# Appendix A. The humidity of minimum silica loss in wet hydrogen

## A.1 System, conventions and result

A gate stack of tungsten and silicon is oxidised selectively when a mixture of hydrogen and steam oxidises the silicon and leaves the tungsten metallic. The silica that covers the silicon can pass into this gas by two reactions,

$$\mathrm{SiO_2(s)+H_2=SiO(g)+H_2O},\tag{A1}$$

$$\mathrm{SiO_2(s)+2\,H_2O=Si(OH)_4(g)}.\tag{A2}$$

Steam is a product of the first and a reactant of the second, so humidity acts on the two losses in opposite directions.

Partial pressures are divided by the standard pressure $p^\circ$ = 100 kPa and written

$$h=\frac{p_{\mathrm{H_2}}}{p^\circ},\qquad w=\frac{p_{\mathrm{H_2O}}}{p^\circ},\qquad s=\frac{p_{\mathrm{SiO}}}{p^\circ},\qquad t=\frac{p_{\mathrm{Si(OH)_4}}}{p^\circ}.$$

The same four letters label the species when used as subscripts. Each of the two silicon vapours holds one silicon atom per molecule. The reduced total silicon pressure is therefore $P=s+t$, and $y=s/P$ is the share of the volatile silicon carried by SiO. A volume $V$ of saturated ideal gas at temperature $T$ holds $Pp^\circ V/RT$ moles of silicon, where $R$ is the gas constant. Thus $P$ measures the silica lost per unit volume of saturated gas removed.

Let $g$ be the molar Gibbs energy of the silica and $\mu_i^\circ$ the standard chemical potential of gas $i$. The dimensionless equilibrium constants of (A1) and (A2) are defined by

$$\begin{aligned}RT\ln K_1&=-(\mu_s^\circ+\mu_w^\circ-\mu_h^\circ-g),\\ RT\ln K_2&=-(\mu_t^\circ-2\mu_w^\circ-g).\end{aligned}\tag{A3}$$

Four premises define the problem.

1. The gas is an ideal mixture at a uniform, fixed temperature.
2. Pure solid silica is present, and $g$ is taken to depend on temperature alone.
3. The silicon in the gas consists of SiO and Si(OH)₄, both in equilibrium with the silica, the hydrogen and the steam.
4. The pressures $h$ and $w$ are those at the oxide surface and are controlled separately. The value of $h>0$ is fixed, while $w$ may take any positive value.

Under these premises $P$ has a single minimum as a function of $w$. Its position, its depth and the share of SiO there are

$$\boxed{\,w_*=\left(\frac{K_1h}{2K_2}\right)^{1/3},\qquad P_*=3\left(\frac{K_1^2K_2h^2}{4}\right)^{1/3},\qquad y_*=\frac23\,}\tag{A4}$$

With the pressure units restored, the steam pressure at the minimum is $[K_1p_{\mathrm{H_2}}(p^\circ)^2/2K_2]^{1/3}$.

## A.2 First derivation: mass action and a stationary point

This route finds each vapour pressure as a function of humidity from macroscopic thermodynamics and then differentiates the sum.

**Equilibrium pressures.** Let reactions (A1) and (A2) advance by $d\xi_1$ and $d\xi_2$ moles at fixed temperature and total pressure. The Gibbs energy changes by

$$dG=(\mu_s+\mu_w-\mu_h-g)\,d\xi_1+(\mu_t-2\mu_w-g)\,d\xi_2 .$$

The two advancements are independent and can have either sign, so both brackets vanish at equilibrium. In an ideal mixture $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$. Inserting this and using (A3) gives the laws of mass action,

$$\frac{sw}{h}=K_1,\qquad \frac{t}{w^2}=K_2 .\tag{A5}$$

The total silicon pressure is then

$$P(w)=\frac{K_1h}{w}+K_2w^2 .\tag{A6}$$

It grows without bound both in dry gas, $w\to0$, through the first term, and for $w\to\infty$ through the second.

**The minimum.** By premises 1, 2 and 4, the quantities $K_1$, $K_2$ and $h$ do not change with $w$. Hence

$$\frac{dP}{dw}=-\frac{K_1h}{w^2}+2K_2w=\frac{2K_2}{w^2}\left(w^3-\frac{K_1h}{2K_2}\right).\tag{A7}$$

The factor in front of the bracket is positive. The bracket increases with $w$ and passes through zero once, at $w_*=(K_1h/2K_2)^{1/3}$. So $P$ falls throughout $0<w<w_*$ and rises throughout $w>w_*$, which makes $w_*$ the unique global minimum.

**The share of SiO and the depth.** Multiplying (A7) by $w$ and using (A5) gives $w\,dP/dw=-s+2t$. Division by $P$ turns this into the slope on logarithmic axes,

$$\frac{d\ln P}{d\ln w}=-y+2(1-y)=2-3y .\tag{A8}$$

The slope is the mean of the humidity exponents $-1$ and $+2$, weighted by the shares of the two vapours. It vanishes at $y=2/3$, where $s=2t$. At that point

$$P_*=3t=3K_2w_*^2=3\left(\frac{K_1^2K_2h^2}{4}\right)^{1/3},$$

which completes (A4).

**The curve around the minimum.** Put $u=w/w_*$. At $u=1$ the two pressures are $2P_*/3$ and $P_*/3$, and by (A5) they scale as $1/u$ and $u^2$. Therefore

$$\frac{P}{P_*}=\frac{2+u^3}{3u},\qquad y=\frac{2}{2+u^3}.\tag{A9}$$

The two vapour pressures are equal at $u=2^{1/3}$. On a volatility diagram of logarithmic pressure against logarithmic humidity, the minimum of the sum thus lies on the dry side of the point where the two lines cross.

## A.3 Second derivation: molecule counting and an inequality

This route starts from the grand canonical ensemble, with atoms as the conserved units. It finds a product of pressures that humidity cannot change and bounds the sum by that product. It uses neither (A5) nor a derivative with respect to humidity.

**Counting molecules.** Let a gas volume $V$ exchange silicon, oxygen and hydrogen atoms with its surroundings. Each element X has a molar chemical potential $\lambda_{\mathrm X}$ and an absolute activity $z_{\mathrm X}=\exp(\lambda_{\mathrm X}/RT)$. In the grand canonical weight of a state, every atom contributes one factor of its activity, whichever molecule it belongs to. A molecule of species $i$ with $a$ silicon, $b$ oxygen and $c$ hydrogen atoms therefore contributes

$$z_i=z_{\mathrm{Si}}^{\,a}\,z_{\mathrm O}^{\,b}\,z_{\mathrm H}^{\,c}.$$

Let $q_i$ be the partition function of one such molecule in $V$. All energies, including $g$, are measured from the separated atoms at rest. For non-interacting, indistinguishable molecules with Maxwell–Boltzmann counting, the grand partition function is

$$\Xi=\prod_i\sum_{N=0}^{\infty}\frac{(q_iz_i)^N}{N!}=\exp\Big(\sum_i q_iz_i\Big).\tag{A10}$$

The number of molecules of each species follows a Poisson distribution with mean $q_iz_i$. The total pressure is $k_BT\ln\Xi/V$, with $k_B$ the Boltzmann constant, and species $i$ contributes $k_BTq_iz_i/V$ to it. Since $q_i$ is proportional to $V$, the quantity $f_i=k_BTq_i/(p^\circ V)$ depends on temperature alone, and $p_i/p^\circ=f_iz_i$. For the four gases,

$$\begin{aligned}h&=f_h\,z_{\mathrm H}^2, & w&=f_w\,z_{\mathrm H}^2z_{\mathrm O},\\ s&=f_s\,z_{\mathrm{Si}}z_{\mathrm O}, & t&=f_t\,z_{\mathrm{Si}}z_{\mathrm O}^4z_{\mathrm H}^4 .\end{aligned}\tag{A11}$$

**The solid.** A piece of silica with $M$ formula units has the weight $(z_{\mathrm{Si}}z_{\mathrm O}^2\,e^{-g/RT})^M$. If the bracket exceeded one, the solid would grow without limit, and if it were below one, a macroscopic piece would disappear. Coexistence with the gas requires

$$z_{\mathrm{Si}}z_{\mathrm O}^2=\sigma,\qquad \sigma=e^{g/RT}.\tag{A12}$$

Fixing $h$ fixes $z_{\mathrm H}$. The humidity is then proportional to $z_{\mathrm O}$, and $z_{\mathrm{Si}}$ follows from (A12).

**An invariant.** In the product $s^2t$ the silicon and oxygen activities occur as $z_{\mathrm{Si}}^3z_{\mathrm O}^6$, which is $\sigma^3$. Consequently

$$s^2t=Ch^2,\qquad C=\frac{f_s^2f_t\,\sigma^3}{f_h^2},\tag{A13}$$

at every humidity. The atom balance behind this cancellation is the reaction

$$\mathrm{3\,SiO_2(s)+2\,H_2=2\,SiO(g)+Si(OH)_4(g)},$$

in which no water appears. The problem has become that of finding the least sum $s+t$ of two positive numbers with a given product $s^2t$.

**A lower bound.** Expanding both sides verifies the identity

$$(s+t)^3-\frac{27}{4}s^2t=\frac14(s-2t)^2(4s+t).\tag{A14}$$

For positive $s$ and $t$ the right side is zero when $s=2t$ and positive otherwise. With (A13),

$$P\ \ge\ 3\left(\frac{Ch^2}{4}\right)^{1/3},\tag{A15}$$

and equality holds if and only if $s=2t$. This is the inequality of the arithmetic and geometric means for the three numbers $s/2$, $s/2$ and $t$. The bound does not depend on humidity, and a gas that reaches it has two thirds of its silicon in SiO.

**Reaching the bound.** The first line of (A11) gives $z_{\mathrm H}^2=h/f_h$ and $z_{\mathrm O}=f_hw/(f_wh)$. The second line then gives

$$\frac st=\frac{f_s}{f_t\,z_{\mathrm O}^3z_{\mathrm H}^4}=\frac{f_sf_w^3}{f_tf_h}\,\frac{h}{w^3}.$$

As $w$ runs through the positive numbers, this ratio takes each positive value once. The bound is therefore reached at a single humidity, given by

$$w_*^3=\frac{f_sf_w^3}{f_tf_h}\,\frac h2 .\tag{A16}$$

**Translation into equilibrium constants.** The chemical potential of species $i$ is $RT\ln z_i$. At the standard pressure $z_i=1/f_i$, so $\mu_i^\circ=-RT\ln f_i$. The definitions (A3) become

$$K_1=\frac{f_sf_w\,\sigma}{f_h},\qquad K_2=\frac{f_t\,\sigma}{f_w^2}.\tag{A17}$$

It follows that $K_1/K_2=f_sf_w^3/(f_tf_h)$ and $K_1^2K_2=C$. Equations (A15) and (A16), with $s=2t$, are thus the three statements of (A4).

The two routes also agree away from the minimum. Writing $s=yP$ and $t=(1-y)P$ in (A13) gives

$$\left(\frac{P}{P_*}\right)^3=\frac{4}{27\,y^2(1-y)},$$

and the pair of expressions in (A9) satisfies this relation for every $u$.

## A.4 What each route assumes

Neither derivation takes a step from the other, but both rest on the four premises of Section A.1. They differ in how they express those premises and in how they establish a minimum.

**The first route** assumes the equilibrium condition on the Gibbs energy and the logarithmic dependence of an ideal-gas chemical potential on pressure. It needs no molecular picture, since $K_1$ and $K_2$ enter as two positive numbers. It treats $w$ as a continuous variable and holds both constants fixed during differentiation. The global character of the minimum comes from the sign of (A7) over the whole range of $w$.

Premise 3 enters this route as the number of terms in (A6). Suppose that a third vapour, the oxyhydroxide formed by $\mathrm{SiO_2+H_2O=SiO(OH)_2}$, is admitted with reduced pressure $K_3w$ and share $y_3$. The weighted mean of the exponents becomes

$$\frac{d\ln P}{d\ln w}=-y+y_3+2(1-y-y_3)=2-3y-y_3 .$$

At the minimum SiO then carries $(2-y_3)/3$ of the silicon. That minimum lies below $w_*$, because the added term rises with $w$ and the original sum does not fall for $w\ge w_*$. The fraction two thirds therefore belongs to the two-species gas of premise 3.

**The second route** assumes the grand canonical ensemble, non-interacting molecules with Maxwell–Boltzmann counting, and a common zero of energy. The ideal-gas law follows from these. No model of rotation, vibration or electronic excitation is needed, because the $q_i$ are never evaluated. The argument requires a product of the two pressures, with positive exponents, from which humidity cancels. Such a product exists because one pressure falls and the other rises as a power of $w$. The exponents 2 and 1 in $s^2t$ fix the shares before the humidity of the minimum is known.

This route also requires that the state $s=2t$ be accessible, which premise 4 ensures. If $w$ is confined to an interval that excludes $w_*$, the bound (A15) holds but is not reached.

Premise 2 enters through the single number $\sigma$, which is absent from (A16). Replacing the silica by another form with a different $g$ therefore changes $P_*$ in proportion to $\sigma$ and leaves $w_*$ and $y_*$ unchanged.

**Both routes** hold the hydrogen pressure fixed. If the sum $\Pi=h+w$ is fixed instead, (A6) becomes

$$P=\frac{K_1\Pi}{w}-K_1+K_2w^2 .$$

The constant term does not affect the derivative, so the minimum lies at $w=(K_1\Pi/2K_2)^{1/3}$, provided that this is less than $\Pi$. With the steam fraction $\phi=w/\Pi$ at that point, $s=2t(1-\phi)$ and $y=2(1-\phi)/(3-2\phi)$. The share tends to two thirds as $\phi\to0$.

Both routes also minimise a pressure, and a rate of loss needs a further premise about transport. Let each vapour leave the surface for a silicon-free gas stream with a mass-transfer coefficient, $\kappa_s$ or $\kappa_t$, that has the dimension of a velocity and does not depend on humidity. The molar flux of silicon is

$$J=\frac{p^\circ}{RT}\left(\kappa_s\frac{K_1h}{w}+\kappa_tK_2w^2\right).$$

This has the form of (A6) with rescaled constants. The flux is least at $w=(\kappa_s/\kappa_t)^{1/3}w_*$, where SiO carries two thirds of the flux. For equal coefficients the minimum of the loss rate coincides with that of the pressure.

## A.5 The minimum in a model gate stack

The minimum can be used for selective oxidation if it lies in the range of humidity where silicon oxidises and tungsten does not. Take a model stack in which each element X, silicon or tungsten, forms one pure oxide by

$$\mathrm{X(s)+2\,H_2O=XO_2(s)+2\,H_2}.$$

With standard reaction Gibbs energy $\Delta G_{\mathrm X}^\circ$, the Gibbs energy of this reaction is

$$\Delta G_{\mathrm X}=2RT\ln\frac{r_{\mathrm X}h}{w},\qquad r_{\mathrm X}=\exp\frac{\Delta G_{\mathrm X}^\circ}{2RT}.$$

Oxidation is favoured for $w/h>r_{\mathrm X}$, so the selective window is $r_{\mathrm{Si}}<w/h<r_{\mathrm W}$. The silicon is taken to be covered by its oxide, so that the vapour pressures are set by the silica. From (A4), $w_*/h=(K_1/2K_2h^2)^{1/3}$, and the minimum lies inside the window when

$$\left(\frac{K_1}{2K_2r_{\mathrm W}^3}\right)^{1/2}<h<\left(\frac{K_1}{2K_2r_{\mathrm{Si}}^3}\right)^{1/2}.\tag{A18}$$

Otherwise the sign of (A7) shows that, within the window, $P$ decreases towards the edge nearer to $w_*$.

For a numerical case write $K_j=\exp(\Delta S_j^\circ/R-\Delta H_j^\circ/RT)$, with temperature-independent reaction enthalpies and entropies. The assumed model parameters are $\Delta H_1^\circ$ = 550 kJ/mol and $\Delta S_1^\circ$ = 200 J/(mol K) for (A1), and $\Delta H_2^\circ$ = 55 kJ/mol and $\Delta S_2^\circ$ = −70 J/(mol K) for (A2). The temperature is 1200 K and the hydrogen pressure is 50 kPa. At this temperature the window is assumed to extend from $r_{\mathrm{Si}}$ = 10⁻⁷ to $r_{\mathrm W}$ = 0.5. All the values that follow are those of this model.

Compared with the SiO pressure, which falls as $1/w$, the Si(OH)₄ pressure rises twice as steeply on logarithmic axes, as the figure shows for 1200 K and 50 kPa of hydrogen. Their sum (A6) follows SiO in dry gas and Si(OH)₄ in wet gas. Its minimum, where $s=2t$, lies at 208 Pa of steam, on the dry side of the crossing of the two lines at 262 Pa.

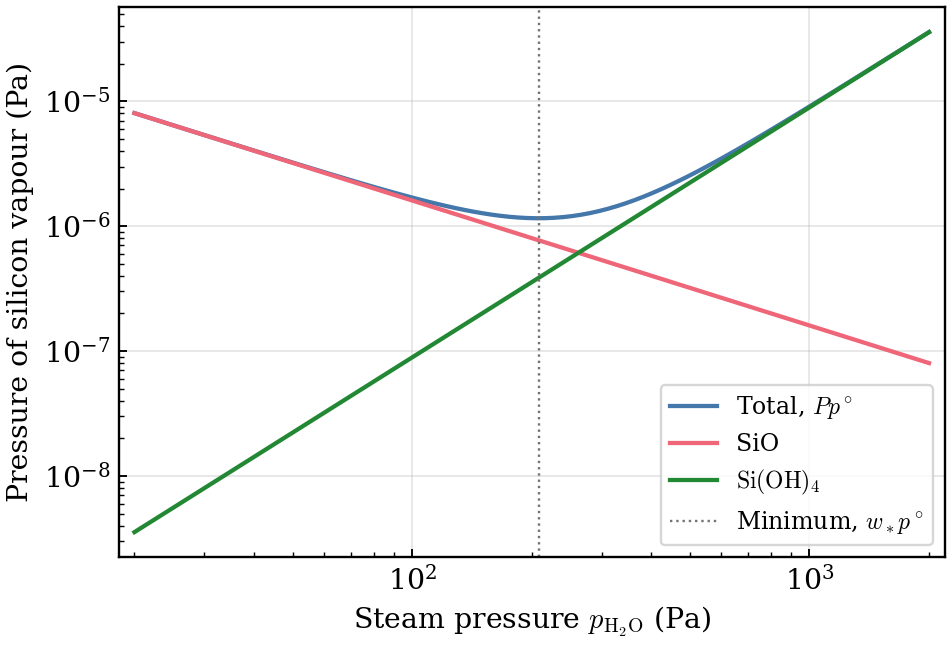

The constants are $K_1$ = 3.21 × 10⁻¹⁴ and $K_2$ = 8.90 × 10⁻⁷. Equation (A4) places the minimum at a steam pressure of 208 Pa, with a total silicon pressure of 1.16 × 10⁻⁶ Pa. The ratio $w_*/h$ = 0.00416 lies inside the window, and the lower limit in (A18) corresponds to a hydrogen pressure of 38.0 Pa. The table gives the pressures from (A5) at four humidities inside the window, the second being the minimum.

| Steam (Pa) | SiO (Pa) | Si(OH)₄ (Pa) | $P/P_*$ | Share $y$ of SiO |
|---|---|---|---|---|
| 50 | 3.21 × 10⁻⁶ | 2.23 × 10⁻⁸ | 2.79 | 0.993 |
| 208 | 7.71 × 10⁻⁷ | 3.86 × 10⁻⁷ | 1 | 2/3 |
| 1000 | 1.60 × 10⁻⁷ | 8.90 × 10⁻⁶ | 7.84 | 0.0177 |
| 10000 | 1.60 × 10⁻⁸ | 8.90 × 10⁻⁴ | 770 | 1.80 × 10⁻⁵ |

The temperature dependence at fixed $h$ follows from (A4) and the van 't Hoff relation $d\ln K_j/dT=\Delta H_j^\circ/RT^2$:

$$\frac{d\ln w_*}{dT}=\frac{\Delta H_1^\circ-\Delta H_2^\circ}{3RT^2},\qquad \frac{d\ln P_*}{dT}=\frac{2\Delta H_1^\circ+\Delta H_2^\circ}{3RT^2}.$$

In the model the effective enthalpies are $(\Delta H_1^\circ-\Delta H_2^\circ)/3$ = 165 kJ/mol and $(2\Delta H_1^\circ+\Delta H_2^\circ)/3$ = 385 kJ/mol. Both are positive, so a hotter oxidation moves the minimum to wetter gas and raises the least attainable silicon pressure.